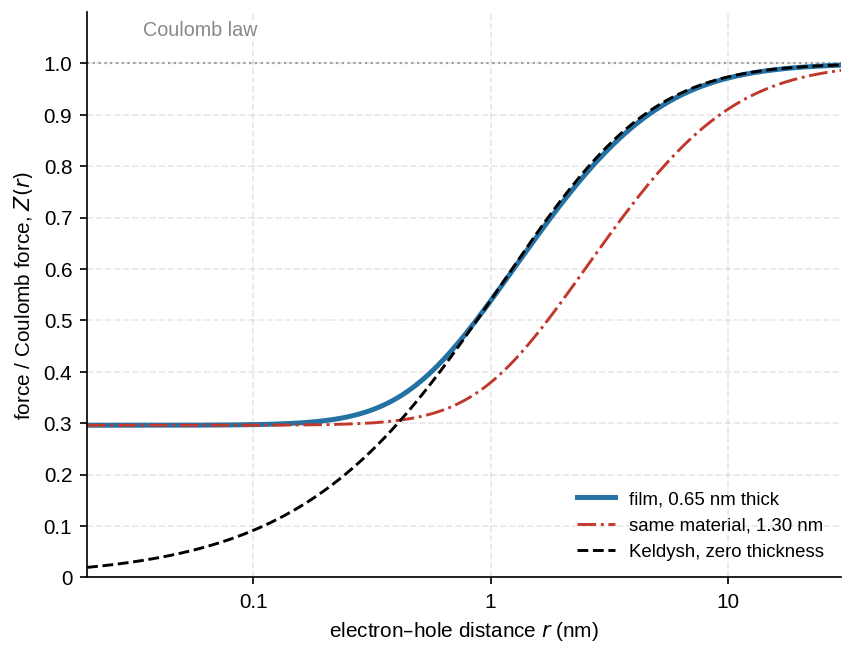

**1. These are model forces between an electron and a hole in the mid-plane of a film. The surroundings have dielectric constant $\kappa=4.5$, and $Z=1$ is the Coulomb law there. What is the film's constant $\varepsilon$?**

At distances far below the thickness, the pair feels only film material, so $Z=\kappa/\varepsilon$. Divide 4.5 by the height of the shared plateau on the left: $\varepsilon\approx15$.

**2. What screening length $\rho_0$ was used for the dashed curve?**

For $r\ll\rho_0$, the Keldysh force obeys $Z\approx r/\rho_0$. At the left edge, $r=0.02$ nm; dividing by the dashed height there gives $\rho_0\approx1$ nm.

**3. Which $\rho_0$ would suit the red film?**

Compare where red and blue cross $Z=0.6$: the distances differ by a factor of two, and so do those at other heights on the rise. Keldysh's $Z$ depends only on $r/\rho_0$, so its curve must shift equally: $\rho_0\approx2$ nm.

**4. Suppose only the blue curve beyond 3 nm were known. Could you still find $\varepsilon$?**

Only if the thickness $d$ is known. Blue nearly follows the dashed curve there, which fixes one combination:

$$\rho_0\approx\frac d2\left(\frac{\varepsilon}{\kappa}-\frac{\kappa}{\varepsilon}\right).$$

With $d=0.65$ nm and $\rho_0=1$ nm, $\varepsilon/\kappa\approx3.4$: the tail recovers the plateau's answer.